# Choosing the gap for an 80 µm field in EUV Talbot lithography

A grating mask 100 µm wide must print lines of 50 nm pitch over a field at least 80 µm wide. How far above the resist may it sit?

Start with one plane wave of wavelength $\lambda=13.5$ nm at normal incidence. A thin grating of pitch $p$ adds transverse wavenumber $\pm2\pi/p$ to its first orders, so they leave at an angle $\theta_1$ with $\sin\theta_1=\lambda/p$. Each order starts as wide as the mask. Crossing a vacuum gap $z$, it keeps that width but moves sideways by

$$s_1=z\tan\theta_1=\frac{z\lambda}{\sqrt{p^2-\lambda^2}}.$$

The three-beam image needs orders $-1$, 0 and $+1$ at the same point. In panel (a), the green line from the right mask edge and the orange line from the left one close in on the region that has all three. A mask of width $W$ therefore gives a usable width $W-2s_1$. The strips outside it are still exposed, but with a different, two-beam pattern.

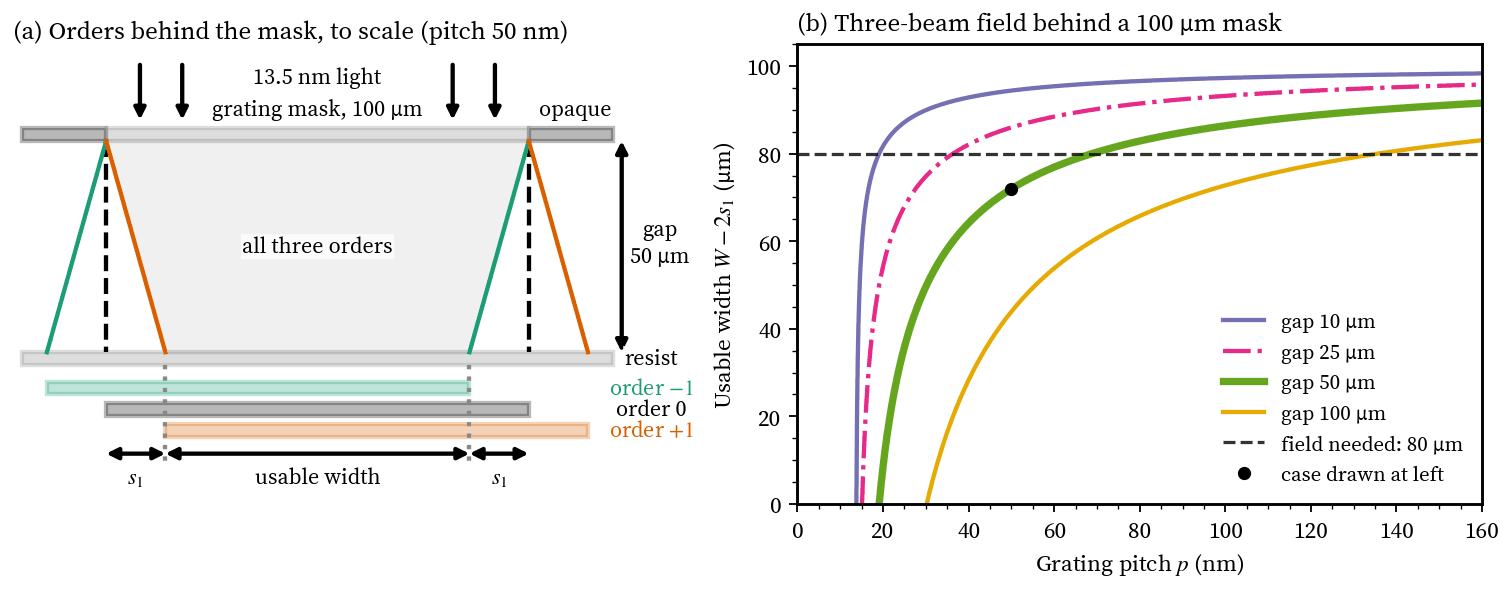

Two features of panel (b) follow.

**At fixed pitch, the loss is proportional to the gap.** The angle is fixed, so doubling $z$ doubles $s_1$.

**At fixed gap, the width collapses towards short pitch.** As $p$ approaches $\lambda$, the first orders approach grazing exit and $\tan\theta_1$ diverges. Find where the 10 µm curve crosses the dashed line, then where the 50 µm curve reaches zero. Both lie at the same pitch. In the first case each order moves 10 µm across a 10 µm gap, in the second 50 µm across 50 µm. Both mean $\theta_1=45^\circ$, hence $p=\sqrt2\,\lambda$.

Now choose the gap. The black dot has the right pitch but falls short of the required field. Its distance below 100 µm, divided by its 50 µm gap, gives a loss of about 0.56 µm per micrometre of gap. The permitted loss is 20 µm, so the geometric limit is

$$z_{\max}\approx\frac{20}{0.56}\approx36\ \text{µm}.$$

Diffraction at the mask edges also puts ripple just inside the boundary. Reserving 2 µm per side for it leaves 16 µm for walk-off and lowers the limit to about 29 µm.

**A gap near 25 µm meets the requirement.** Check it on the dash-dotted curve at 50 nm: its clearance above the dashed line must exceed the 4 µm reserved for ripple.

The final setting depends on phase. The three-beam image repeats every $\lambda/(1-\cos\theta_1)\approx0.36$ µm of gap, so move to the nearest self-image plane. That takes at most 0.18 µm and changes the usable width by only about 0.1 µm. Field width sets the coarse gap; contrast sets the fine one.